# A pressure gauge hidden in panel (c)

The steady-state model of a titanium target sputtered in oxygen has just finished. Its two folds are the inlet flows where the target jumps: to oxide at the upper one when I raise the flow, back to metal at the lower one when I reduce it. In (c), follow the solid curves across the dotted line. Faster pumping raises both folds, but the lower one climbs far more steeply. Why?

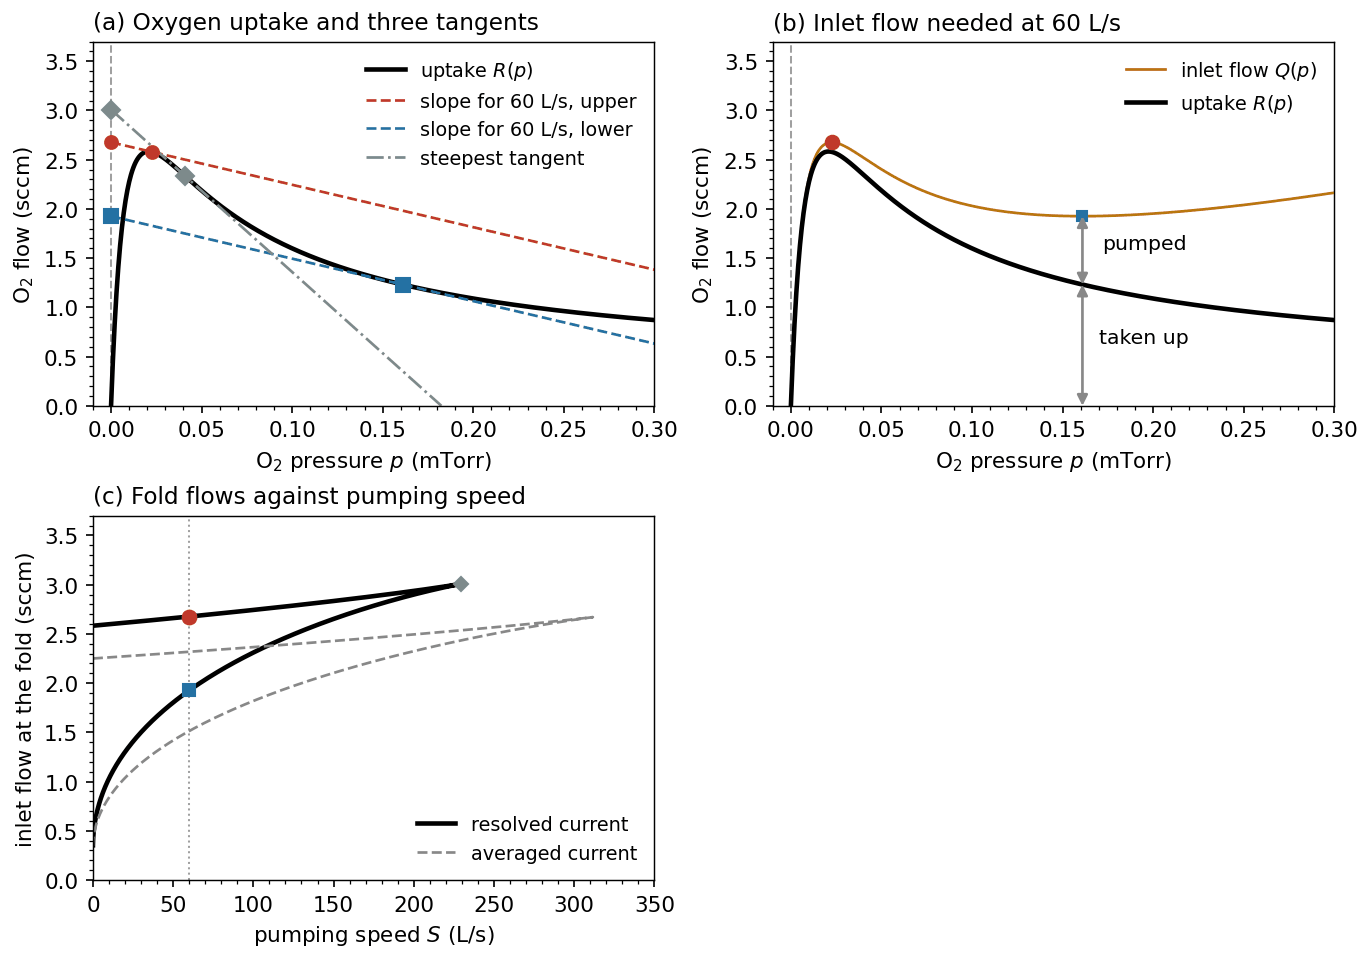

## Idea: the steepness is a pressure

The inlet flow is uptake plus pumped gas, $Q = R(p) + kSp$, with $p$ the oxygen pressure, $S$ the pumping speed and $k$ a unit conversion. Raise $S$ a little and the fold shifts to a new pressure. But a fold is a maximum or minimum of $Q(p)$, so to first order that shift costs no flow. Only the extra pumping counts:

$$\frac{dQ_{\rm fold}}{dS} = k\,p_{\rm fold}$$

If so, (c) contains the fold pressures, although it has no pressure axis.

## Quick sum

The blue dashed line in (a) gives the conversion. It falls from 1.93 to 0.63 sccm over 0.30 mTorr, so 60 L/s removes 4.3 sccm per mTorr.

Now the lower solid curve in (c), from 30 to 90 L/s, also a span of 60 L/s: it rises from about 1.5 to 2.2 sccm. Hence

$$p_{\rm low} \approx \frac{0.7}{4.3} \approx 0.16\ \text{mTorr},$$

good to perhaps 0.02, since I used a chord for a tangent. Check: drop from the blue square in (b) to the pressure axis. It works.

The red circle in (b) sits at a much lower pressure. Reading it there and multiplying by 4.3 predicts a rise of only about 0.1 sccm for the upper curve over the same span, which is how flat it looks.

This also explains the sharp tip at the grey diamond. There the two folds merge at one pressure, so both curves must arrive with the same slope.